# Fusing current of an end-cooled bond wire

A current heats a bond wire along its whole length, and the heat can leave through the two bonded ends. This guide finds the current at which the hottest point reaches the melting temperature. Cover the text below each **Predict** line until you have written down your own answer.

## The model and the claim

A straight wire has length $L$ and uniform cross-section $A$. The coordinate $x$ runs from $-L/2$ to $L/2$, and a steady current $I>0$ flows towards $+x$ with density $J=I/A$. These premises hold throughout:

- Temperature $T$ and electric potential $\varphi$ depend on $x$ alone. No heat leaves through the side surface.
- Thermoelectric effects are left out, so the conducted heat flux is $-k\,dT/dx$.
- The thermal conductivity $k$ is constant.
- The resistivity obeys the Wiedemann–Franz law, $\rho = L_0T/k$, where $L_0$ is the Lorenz number (not a length) and $T$ is absolute.
- Both ends are held at $T_0$, below the melting temperature $T_m$.
- The current is raised so slowly that the wire passes through steady states. Melting starts when the hottest point first reaches $T_m$.

The claim is

$$I_f=\frac{2kA}{L\sqrt{L_0}}\,\arccos\frac{T_0}{T_m},$$

with the arccosine in radians.

**Predict.** Does the prefactor have the unit of a current?

**Check.** The product $kA/L$ has the unit W/K, and $\sqrt{L_0}$ has the unit V/K. Their quotient has the unit W/V, which is the ampere.

## First derivation: solve for the temperature profile

### Step 1. Balance the heat in a slice

Take a slice between $x$ and $x+dx$. Per unit area, conduction brings in $-kT'(x)$ and carries out $-kT'(x+dx)$. Joule heating adds $J^2\rho\,dx$. In the steady state the sum of gains and losses vanishes:

$$kT''+J^2\rho=0 .$$

**Predict.** Insert $\rho=L_0T/k$. Which familiar equation appears?

**Check.** It is the equation of a harmonic oscillator, with position in the role of time:

$$T''+q^2T=0,\qquad q=\frac{J\sqrt{L_0}}{k}.$$

The heating is proportional to $T$ itself, and this makes the equation linear and homogeneous.

### Step 2. Fit the two ends

The general solution is

$$T(x)=a\cos qx+b\sin qx .$$

Write $\beta=qL/2$. The conditions at the two ends are

$$a\cos\beta+b\sin\beta=T_0,\qquad a\cos\beta-b\sin\beta=T_0 .$$

Half their sum and half their difference give

$$a\cos\beta=T_0,\qquad b\sin\beta=0 .$$

**Predict.** Absolute temperature must be positive everywhere. Which values of $\beta$ does this exclude?

**Check.** Suppose $\beta\ge\pi/2$. Then the points $x=\pm\pi/(2q)$ lie in the wire or at its ends. The general solution gives $T=b$ at one of them and $T=-b$ at the other, and these cannot both be positive. Hence $0<\beta<\pi/2$. In this range $\sin\beta\neq0$, so $b=0$ and

$$T(x)=T_0\,\frac{\cos qx}{\cos(qL/2)} .$$

### Step 3. Locate the hottest point

Since $|qx|\le\beta<\pi/2$, the cosine is largest at $x=0$. The peak temperature is

$$T_*=\frac{T_0}{\cos(qL/2)} .$$

**Predict.** As the current rises from zero, does $T_*$ rise steadily, or can it turn back?

**Check.** The number $q$ is proportional to $I$, and the cosine decreases between $0$ and $\pi/2$. So $T_*$ rises steadily from $T_0$ and passes each higher temperature once. The first current that gives $T_*=T_m$ is therefore the fusing current.

### Step 4. Solve for the current

Setting $T_*=T_m$ gives $\cos(qL/2)=T_0/T_m$, so

$$\frac{qL}{2}=\arccos\frac{T_0}{T_m}.$$

With $q=I\sqrt{L_0}/(kA)$ this becomes

$$I_f=\frac{2kA}{L\sqrt{L_0}}\,\arccos\frac{T_0}{T_m}.$$

The first derivation is complete.

## Second derivation: use voltage as the coordinate

This route starts from the flow of total energy. It solves no second-order equation, and it finds the relation between temperature and voltage before position enters.

### Step 1. Find a point without heat flow

**Predict.** The two ends have the same temperature. What does this say about $T'$ somewhere between them?

**Check.** Rolle's theorem applies to the differentiable function $T(x)$: there is an interior point $x_*$ with $T'(x_*)=0$. Call its temperature $T_*$. Nothing has been said yet about where $x_*$ lies.

### Step 2. Follow the energy flux

The energy flux along the wire is conducted heat plus electrical energy, $-kT'+J\varphi$. In the steady state, without side loss, it is the same at every $x$. Measure the voltage drop from $x_*$:

$$u(x)=\varphi(x_*)-\varphi(x).$$

Equating the energy flux at $x$ to that at $x_*$ gives

$$-kT'(x)=Ju(x).$$

**Predict.** In which direction does heat flow on each side of $x_*$?

**Check.** Ohm's law reads $du/dx=J\rho>0$. So $u$ is positive to the right of $x_*$ and negative to the left. The heat flux has the sign of $u$, and heat flows away from $x_*$ on both sides.

### Step 3. Eliminate position

Divide $T'=-Ju/k$ by $du/dx=J\rho$:

$$\frac{dT}{du}=-\frac{u}{k\rho}.$$

**Predict.** Which material property is left after the Wiedemann–Franz law is inserted?

**Check.** The law gives $k\rho=L_0T$, so the Lorenz number alone remains:

$$T\,dT=-\frac{u\,du}{L_0}.$$

Integration from $x_*$, where $T=T_*$ and $u=0$, yields

$$T^2+\frac{u^2}{L_0}=T_*^2 .$$

Temperature is therefore highest at $u=0$, which is the point $x_*$. At both ends $T=T_0$, so $u$ has the same magnitude there and opposite signs. The voltage across the whole wire is

$$V=2\sqrt{L_0\,(T_*^2-T_0^2)} .$$

### Step 4. Bring position back

The relation between $T$ and $u$ is a circle in the variables $T$ and $u/\sqrt{L_0}$. Describe it by an angle $\theta$:

$$T=T_*\cos\theta,\qquad u=\sqrt{L_0}\,T_*\sin\theta .$$

Because $T>0$, the angle stays between $-\pi/2$ and $\pi/2$. The ends sit at $\theta=\mp\theta_0$ with $\theta_0=\arccos(T_0/T_*)$.

**Predict.** How does $\theta$ change with $x$? Write $du$ in two ways.

**Check.** The circle gives $du=\sqrt{L_0}\,T\,d\theta$. Ohm's law gives $du=J(L_0T/k)\,dx$. Equating them removes $T$:

$$k\,d\theta=J\sqrt{L_0}\,dx .$$

Integrate from one end to the other:

$$\int_{-\theta_0}^{\theta_0}k\,d\theta=J\sqrt{L_0}\,L .$$

For constant $k$ the left side is $2k\theta_0$. With $J=I/A$,

$$I=\frac{2kA}{L\sqrt{L_0}}\,\arccos\frac{T_0}{T_*} .$$

The right side increases with $T_*$, so a slowly raised current first brings the peak to $T_m$ when

$$I_f=\frac{2kA}{L\sqrt{L_0}}\,\arccos\frac{T_0}{T_m} .$$

The second derivation is complete.

## What each route assumes

Both routes use the premises listed at the start. They use them at different places.

| Premise | First route | Second route |
|---|---|---|
| Steady state, no side loss | Heat balance of each slice | Energy flux equal at all $x$ |
| Wiedemann–Franz law | Makes the heating proportional to $T$ | Replaces $k\rho$ by $L_0T$ |
| Constant $k$ | Needed for the linear equation in Step 1 | Needed for the last integral |
| Equal end temperatures | Removes the sine term | Gives the point $x_*$ and equal voltage drops |
| Positive absolute temperature | Restricts $\beta$ | Restricts $\theta$ |

**Predict.** Suppose $k$ depends on temperature while $k\rho=L_0T$ still holds. Which results of the second route survive?

**Check.** The voltage relation survives, because its derivation did not use constant $k$. The equation $k\,d\theta=J\sqrt{L_0}\,dx$ survives as well. If the steady current increases with $T_*$ up to $T_m$, this equation gives at the onset of melting

$$I_f=\frac{2A}{L\sqrt{L_0}}\int_0^{\theta_m}k(T_m\cos\theta)\,d\theta,\qquad \theta_m=\arccos\frac{T_0}{T_m}.$$

For example, let $k(T)=a_k-b_kT$ with $a_k>0$, $b_k\ge0$ and $a_kT_0\ge b_kT_m^2$. These conditions keep $k$ positive up to $T_m$, because $T_0<T_m$. The steady current with peak temperature $T_*=T_0/\cos\theta_0$ is proportional to $a_k\theta_0-b_kT_0\tan\theta_0$. The derivative of this expression with respect to $\theta_0$ is $a_k-b_kT_*^2/T_0$, which is positive for $T_*<T_m$. So the current increases with $T_*$ up to $T_m$, and

$$I_f=\frac{2A}{L\sqrt{L_0}}\left[a_k\theta_m-b_k\sqrt{T_m^2-T_0^2}\right].$$

Setting $b_k=0$ returns the result for constant $k$.

## A model wire with ends at 150 °C

Take a model metal bond wire of diameter 25 µm and length 2 mm. Its assumed thermal conductivity is 400 W/(m K), and its assumed melting temperature is 1200 K. For $L_0$ the model takes the Sommerfeld value for degenerate electrons with elastic scattering,

$$L_0=\frac{\pi^2}{3}\left(\frac{k_B}{e}\right)^2 ,$$

which is 2.44 × 10⁻⁸ V²/K². The currents and voltages below belong to this model.

**Predict.** Which number belongs in the numerator of $T_0/T_m$?

**Check.** The resistivity is proportional to absolute temperature, so the end temperature enters as 423.15 K. The steps are:

1. The temperature ratio is $T_0/T_m$ = 0.353.
2. Its arccosine is 1.21 rad.
3. The prefactor $2kA/(L\sqrt{L_0})$ is 1.26 A.
4. The fusing current is 1.52 A.
5. The voltage at that current is 0.351 V.

The power $I_fV$ is 0.534 W. By symmetry, half of it leaves through each end.

**Predict.** Halve the length and keep everything else. What happens to the fusing current and to the voltage at fusing?

**Check.** The current doubles, because $I_f\propto1/L$. The voltage stays the same, because $V=2\sqrt{L_0(T_m^2-T_0^2)}$ contains no length.

## Test yourself: freeze the resistivity

Replace $\rho(T)$ by a constant $\rho_c$ and keep the other premises. Find the fusing current, first with $\rho_c$ taken at $T_0$ and then at $T_m$. Before calculating, predict which estimate lies above $I_f$.

**Solution.** The heat balance is now $kT''=-J^2\rho_c$. With both ends at $T_0$ its solution is

$$T(x)=T_0+\frac{J^2\rho_c}{2k}\left(\frac{L^2}{4}-x^2\right).$$

The centre reaches $T_m$ when

$$J^2=\frac{8k\,(T_m-T_0)}{\rho_cL^2}.$$

Insert $\rho_c=L_0T_0/k$ for the cold estimate and $\rho_c=L_0T_m/k$ for the hot one:

$$I_{\rm cold}=\frac{2kA}{L\sqrt{L_0}}\sqrt{2\left(\frac{T_m}{T_0}-1\right)},\qquad
I_{\rm hot}=\frac{2kA}{L\sqrt{L_0}}\sqrt{2\left(1-\frac{T_0}{T_m}\right)} .$$

To order the three currents, use $\cos\theta_m=T_0/T_m$ with $0<\theta_m<\pi/2$. The second derivative of $1-\cos\theta$ is $\cos\theta$, which is below 1 for $0<\theta<\pi/2$. The second derivative of $\sec\theta-1$ is $\sec\theta\,(1+2\tan^2\theta)$, which is above 1 there. Both functions vanish at $\theta=0$ together with their first derivatives. Integrating twice gives

$$1-\cos\theta_m<\frac{\theta_m^2}{2}<\sec\theta_m-1 ,$$

and therefore $I_{\rm hot}<I_f<I_{\rm cold}$. For the model wire:

| Resistivity used | Fusing current (A) |
|---|---|
| Constant, value at $T_m$ | 1.43 |
| $L_0T/k$ | 1.52 |
| Constant, value at $T_0$ | 2.41 |

The cold estimate is the high one, because it leaves out the growth of Joule heating with temperature. The ratio $I_{\rm hot}/I_{\rm cold}$ equals $\sqrt{T_0/T_m}$. It tends to 1 as $T_0$ approaches $T_m$, so all three currents then agree to leading order.

The two constant-resistivity estimates are compared with the full result $I_f$ as the end temperature varies, for a wire of diameter 25 µm and length 2 mm with $k$ = 400 W/(m K) and $T_m$ = 1200 K; the vertical line marks the ends at 150 °C used above. The hot estimate stays much closer to $I_f$ than the cold one when the ends are cool, and all three curves draw together and fall towards zero as the ends approach the melting temperature.

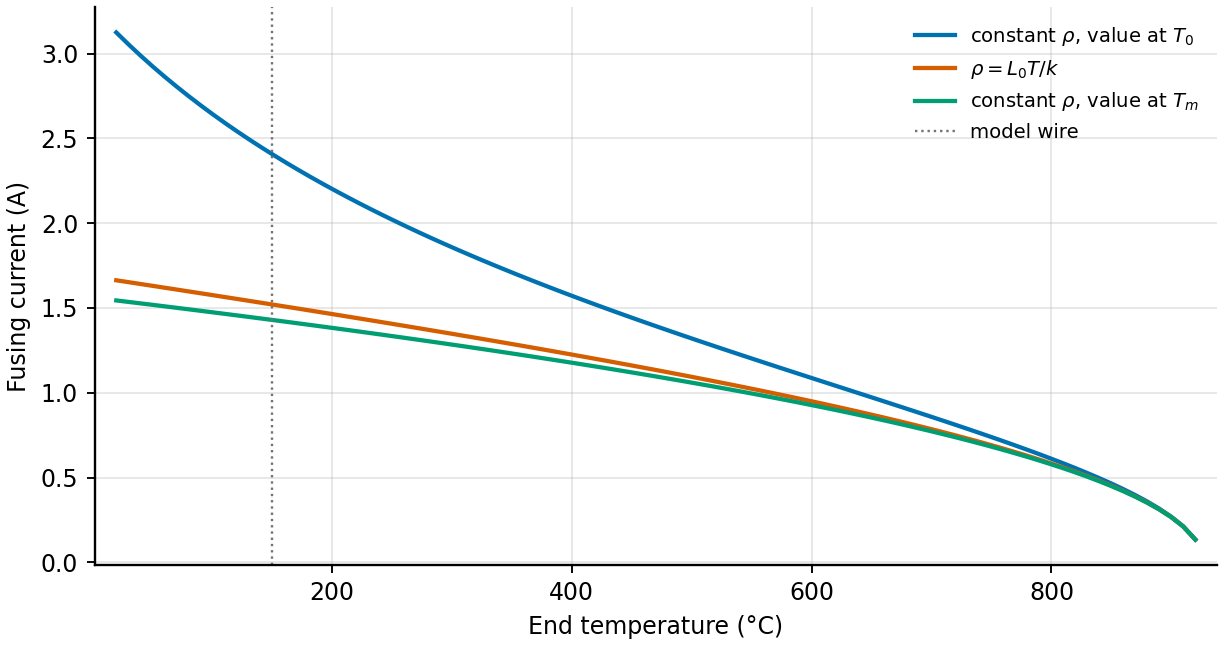

